GEL'FAND–LEVITAN EQUATION FROM THE SPECTRAL FUNCTION

1. Statement

Consider the radial s-wave equation, or equivalently a particle on the half-line r > 0 with a hard wall at r = 0:

(1)  −φ'' + U(r) φ = k² φ,  φ(k,0) = 0,  φ'(k,0) = 1.

Primes denote d/dr. The physical potential is V = ħ²U/(2m) and the energy is ħ²k²/(2m). For U = 0 the solution is φ₀(k,r) = sin(kr)/k, and at k = iκ it is φ₀(iκ,r) = sinh(κr)/κ.

Premises.

(A) U is real and continuously differentiable on [0,∞), and ∫₀^∞ (1+r)|U(r)| dr is finite.

(B) For real k > 0 the solution has the asymptotic form φ(k,r) → |F(k)| sin(kr+δ(k))/k as r → ∞. This fixes the modulus of the Jost function F, with |F| = 1 for U = 0. The function |F(k)|⁻² − 1 is absolutely integrable over 0 < k < ∞.

By Bargmann's bound, (A) allows a finite number of bound states. They lie at k² = −κ_j² with κ_j > 0. Their norming constants are

(2)  C_j = 1 / ∫₀^∞ φ(iκ_j,r)² dr.

The spectral function ρ(E), with E = k², has a jump C_j at E = −κ_j². For E > 0 it grows as dρ = (2/π) k²|F(k)|⁻² dk. The free one has dρ₀ = (2/π) k² dk and no jumps.

Theorem. Form from the spectral function the symmetric kernel

(3)  G(r,s) = (2/π) ∫₀^∞ (|F(k)|⁻² − 1) sin(kr) sin(ks) dk + Σ_j C_j sinh(κ_j r) sinh(κ_j s)/κ_j².

For each r > 0 the Gel'fand–Levitan equation

(4)  K(r,s) + G(r,s) + ∫₀^r K(r,t) G(t,s) dt = 0,  0 ≤ s ≤ r,

has one and only one continuous solution K(r,·). It yields the potential and the regular solution:

(5)  U(r) = 2 dK(r,r)/dr,

(6)  φ(k,r) = sin(kr)/k + ∫₀^r K(r,s) sin(ks)/k ds.

In (5) the derivative is the total derivative along the diagonal s = r.

2. Proof

Step 1: a kernel that does not depend on k.
Seek K on 0 ≤ s ≤ r with

(7)  K_rr − K_ss = U(r) K,  K(r,0) = 0,  K(r,r) = ½ ∫₀^r U(t) dt.

Subscripts r and s are partial derivatives. Put r = x+y, s = x−y and L(x,y) = K(x+y,x−y), where 0 ≤ y ≤ x. Then L_xy = K_rr − K_ss, and (7) is equivalent to the integral equation

(8)  L(x,y) = ½ ∫_y^x U(t) dt + ∫_y^x dx' ∫₀^y dy' U(x'+y') L(x',y').

Indeed, the right side vanishes at x = y, which is the line s = 0. It equals ½∫₀^x U dt at y = 0, which is the diagonal. Its mixed derivative is U(x+y)L(x,y).

Solve (8) by iteration on x+y ≤ R, and let M be the maximum of |U| on [0,R]. The first term L₀ obeys |L₀| ≤ MR/2. If the n-th term obeys |L_n| ≤ (MR/2)(Mxy)ⁿ/(n!)², integration gives the same bound with n+1 in place of n. The series ΣL_n therefore converges uniformly, and its sum is a continuous solution of (8). Differentiating (8) once expresses L_x and L_y through continuous functions. Since U' is continuous, a second differentiation is also allowed. Hence K is twice continuously differentiable and satisfies (7).

Step 2: the kernel generates the regular solution.
Let χ(r) = φ₀(k,r) + ∫₀^r K(r,s)φ₀(k,s) ds. Two differentiations give

χ'' = φ₀'' + [dK(r,r)/dr] φ₀ + K(r,r) φ₀' + K_r(r,r) φ₀ + ∫₀^r K_rr φ₀ ds.

Since k²φ₀ = −φ₀'', two integrations by parts give

k² ∫₀^r K φ₀ ds = −K(r,r) φ₀'(r) + K_s(r,r) φ₀(r) − ∫₀^r K_ss φ₀ ds.

The boundary terms at s = 0 vanish because K(r,0) = 0 and φ₀(k,0) = 0. Add the two lines and k²φ₀. With K_r + K_s = dK(r,r)/dr on the diagonal,

χ'' + k²χ = 2 [dK(r,r)/dr] φ₀ + ∫₀^r (K_rr − K_ss) φ₀ ds = U φ₀ + U ∫₀^r K φ₀ ds = Uχ.

Also χ(0) = 0 and χ'(0) = 1 + K(0,0)φ₀(k,0) = 1. The initial-value problem (1) has one solution, so χ = φ. This proves (6) for the kernel of (7), for real and imaginary k alike. Differentiating the diagonal condition in (7) gives (5). It remains to show that this K obeys (4) and that (4) determines it.

Step 3: completeness expressed through free solutions.
Let f and g be real, continuous and of compact support in [0,∞). The Weyl–Titchmarsh–Kodaira expansion theorem for (1) states

(9)  ∫₀^∞ f g dr = (2/π) ∫₀^∞ k²|F(k)|⁻² f̃(k) g̃(k) dk + Σ_j C_j f̃(iκ_j) g̃(iκ_j),

with f̃(k) = ∫₀^∞ f(r)φ(k,r) dr, and g̃ likewise. Insert (6) and exchange the order of integration:

(10)  f̃(k) = ∫₀^∞ a(s) φ₀(k,s) ds,  a(s) = f(s) + ∫_s^∞ K(r,s) f(r) dr.

Let b be formed from g in the same way. Both a and b are continuous and have compact support. Write |F|⁻² = 1 + (|F|⁻² − 1) in (9). The term 1 gives ∫₀^∞ ab ds by Parseval's theorem for the sine transform. In the rest, (B) allows the k-integral to be done first, and it produces the first part of G. The bound states produce the second part. Hence

(11)  ∫₀^∞ f g dr = ∫₀^∞ a b ds + ∫₀^∞ ∫₀^∞ a(t) G(t,s) b(s) dt ds.

G is continuous, because (B) supplies an integrable bound for the integrand in (3).

Step 4: the triangular form of K gives (4).
Choose r₁ > 0 and any continuous b that vanishes for s ≥ r₁. The equation g(s) + ∫_s^{r₁} K(r,s)g(r) dr = b(s) is a Volterra equation of the second kind with continuous kernel. It has a continuous solution g on [0,r₁], and g(r₁) = b(r₁) = 0. Extended by zero, g generates this b. Choose f continuous, of compact support, and zero for r ≤ r₁.

Now fg = 0 and fb = 0 everywhere. Substituting a from (10) into (11) leaves

0 = ∫₀^∞ dr f(r) ∫₀^{r₁} ds b(s) [K(r,s) + G(r,s) + ∫₀^r K(r,t) G(t,s) dt].

The bracket is continuous, while f on r > r₁ and b on s < r₁ are arbitrary. The bracket therefore vanishes for s < r₁ < r. Since r₁ is arbitrary, it vanishes for all s < r, and by continuity also at s = 0 and s = r. This is (4).

Step 5: the solution is unique.
Fix r. The difference v(s) of two continuous solutions satisfies v(s) + ∫₀^r v(t)G(t,s) dt = 0 on [0,r]. Since G is real, v may be taken real. Multiply by v(s), integrate over s, and use (3) with Parseval's theorem:

(12)  0 = (2/π) ∫₀^∞ |F(k)|⁻² [∫₀^r v(s) sin(ks) ds]² dk + Σ_j C_j [∫₀^r v(s) sinh(κ_j s)/κ_j ds]².

No term is negative, and |F|⁻² > 0 for k > 0 because |F| is finite. The sine transform of v is thus zero, and so v = 0. The solution of (4) is therefore the kernel of (7), for which (5) and (6) were proved. This completes the proof.

3. A spectral function with one bound state, solved in closed form

Take a > κ > 0, set g = a² − κ² (from here on g is this constant), and prescribe

(13)  |F(k)|² = (k²+κ²)/(k²+a²),  one bound state at k = iκ,  C = 2κg.

The result is

(14)  U(r) = −2a²g/p(r)²,  p(r) = a cosh(ar) − κ sinh(ar).

Kernel G. From (13), |F|⁻² − 1 = g/(k²+κ²). The integral ∫₀^∞ e^(−κx) cos(kx) dx = κ/(k²+κ²) and Fourier inversion give ∫₀^∞ cos(kx)/(k²+κ²) dk = π e^(−κ|x|)/(2κ). Write 2 sin(kr) sin(ks) = cos k(r−s) − cos k(r+s). For s ≤ r the continuum part of G is then (g/κ) e^(−κr) sinh(κs). The bound state adds (2g/κ) sinh(κr) sinh(κs). Since e^(−κr) + 2 sinh(κr) = e^(κr),

(15)  G(r,s) = (g/κ) e^(κr) sinh(κs),  s ≤ r,

and G(r,s) = G(s,r) gives the other half.

Kernel K. Try K(r,s) = A(r) sinh(as). The required integral splits at t = s:

∫₀^r sinh(at) G(t,s) dt = (g/κ) [e^(κs) ∫₀^s sinh(at) sinh(κt) dt + sinh(κs) ∫_s^r sinh(at) e^(κt) dt].

The two elementary integrals are

∫₀^s sinh(at) sinh(κt) dt = [a cosh(as) sinh(κs) − κ sinh(as) cosh(κs)]/g,

∫_s^r sinh(at) e^(κt) dt = [e^(κr)p(r) − e^(κs)p(s)]/g.

After insertion the terms with a cosh(as) cancel. The remaining terms in e^(κs) contain sinh(κs) − cosh(κs) = −e^(−κs), so

∫₀^r sinh(at) G(t,s) dt = −sinh(as) + e^(κr) p(r) sinh(κs)/κ.

In (4) the terms with sinh(as) cancel, and the factor of sinh(κs) vanishes if A(r) = −g/p(r). Thus

(16)  K(r,s) = −g sinh(as)/p(r).

Potential. On the diagonal, a cosh(ar) p(r) − sinh(ar) p'(r) = a². Therefore dK(r,r)/dr = −a²g/p², and (5) gives (14).

The prescribed data belong to this potential. The theorem starts from a potential, so this point needs its own check. U in (14) is smooth and decays as e^(−2ar), because p is positive and grows as (a−κ)e^(ar)/2. This gives (A). From p'' = a²p and a²p² − p'² = a²g it follows that (1/p)'' − a²/p = U/p, so (16) satisfies K_rr − K_ss = UK. It also satisfies the two boundary conditions in (7). Step 2 then makes (6) the regular solution:

(17)  φ(k,r) = sin(kr)/k − g [a cosh(ar) sin(kr) − k sinh(ar) cos(kr)] / [k (a²+k²) p(r)].

For r → ∞ both g cosh(ar)/p and g sinh(ar)/p tend to a+κ. Hence

φ → [(k² − aκ) sin(kr) + k(a+κ) cos(kr)] / [k(k²+a²)].

The sum of the squared coefficients is (k² − aκ)² + k²(a+κ)² = (k²+a²)(k²+κ²), which returns |F|² in (13). Its |F|⁻² − 1 is integrable, which gives (B).

At k = iq with q > 0 the leading term of (17) is e^(qr)(q−κ)/[2q(q+a)]. For q = a, where (17) is a limit, the integral of sinh² gives the coefficient (a−κ)/(4a²), in agreement. The growing term vanishes at q = κ alone, so there is one bound state. Equation (17) reduces there to

(18)  φ(iκ,r) = u(r) e^(−κr),  u(r) = sinh(ar)/p(r).

To find its norm, note that cosh(ar)/p = (1+κu)/a. The identity cosh² − sinh² = 1 then gives a²/p² = 1 + 2κu − gu². Since u' = a²/p²,

d/dr {−e^(−2κr) [u + 1/(2κ)]/g} = u² e^(−2κr).

With u(0) = 0 and u bounded, integration from 0 to ∞ gives 1/(2κg). By (2), C = 2κg, as prescribed.

Shape of the potential. Define r₀ by tanh(ar₀) = κ/a. Then cosh(ar₀) = a/√g and sinh(ar₀) = κ/√g, so p(r) = √g cosh(a(r−r₀)) and

(19)  U(r) = −2a² / cosh²(a(r−r₀)).

The spectral data thus describe a well centred at distance r₀ from the wall, with minimum −2a² and wall value U(0) = −2g.

4. Numerical illustration: half-line model of a Cu(111) surface state

Let r be the distance outward from the surface. The model replaces the crystal by a hard wall at r = 0, takes motion normal to the surface alone, and uses the free-electron mass m. Energies are counted from the vacuum level, V(∞) = 0. The spectral function is (13) with two assumed parameters: the binding energy E_b = ħ²κ²/(2m) = 5 eV and the continuum parameter E_a = ħ²a²/(2m) = 6 eV. The norming constant is assumed to be C = 2κ(a²−κ²). The results below are therefore the model's, not measured properties of copper.

The spectral data become

κ = √(2mE_b)/ħ = 1.146 Å⁻¹,
a = √(2mE_a)/ħ = 1.255 Å⁻¹,
C = 2κ(a²−κ²) = 0.6014 Å⁻³.

At the chosen distance r = 2 Å, equations (15) and (16) give

G(r,r) = 11.08 Å⁻¹,
K(r,r) = −2.083 Å⁻¹.

The potential reconstructed from (19), with V = ħ²U/(2m), has these values:

At the wall, r = 0:  V = −2(E_a − E_b) = −2.00 eV.
At the minimum, r₀ = artanh(κ/a)/a = 1.231 Å:  V = −2E_a = −12.0 eV.
At r = 2 Å:  V = −5.310 eV.

This well has one bound state, at −E_b = −5 eV. Its wave function (18) vanishes at the wall and falls off into the vacuum as e^(−κr), with decay length 1/κ = 0.873 Å.

The potential V(r) is plotted against the distance r from the wall for E_b = 5 eV and E_a = 6 eV, with the bound-state energy −E_b and the position r₀ of the minimum marked. From the minimum it rises above the bound-state energy on both sides, reaching −2.00 eV at the wall and approaching the vacuum level at large r.

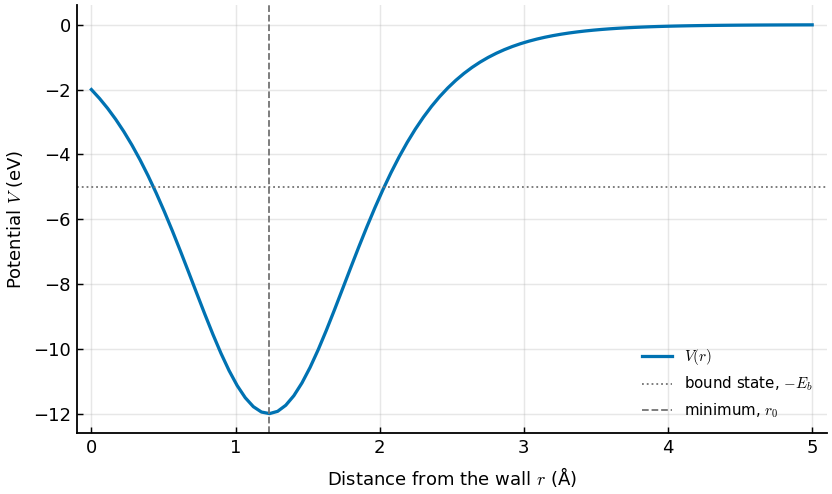

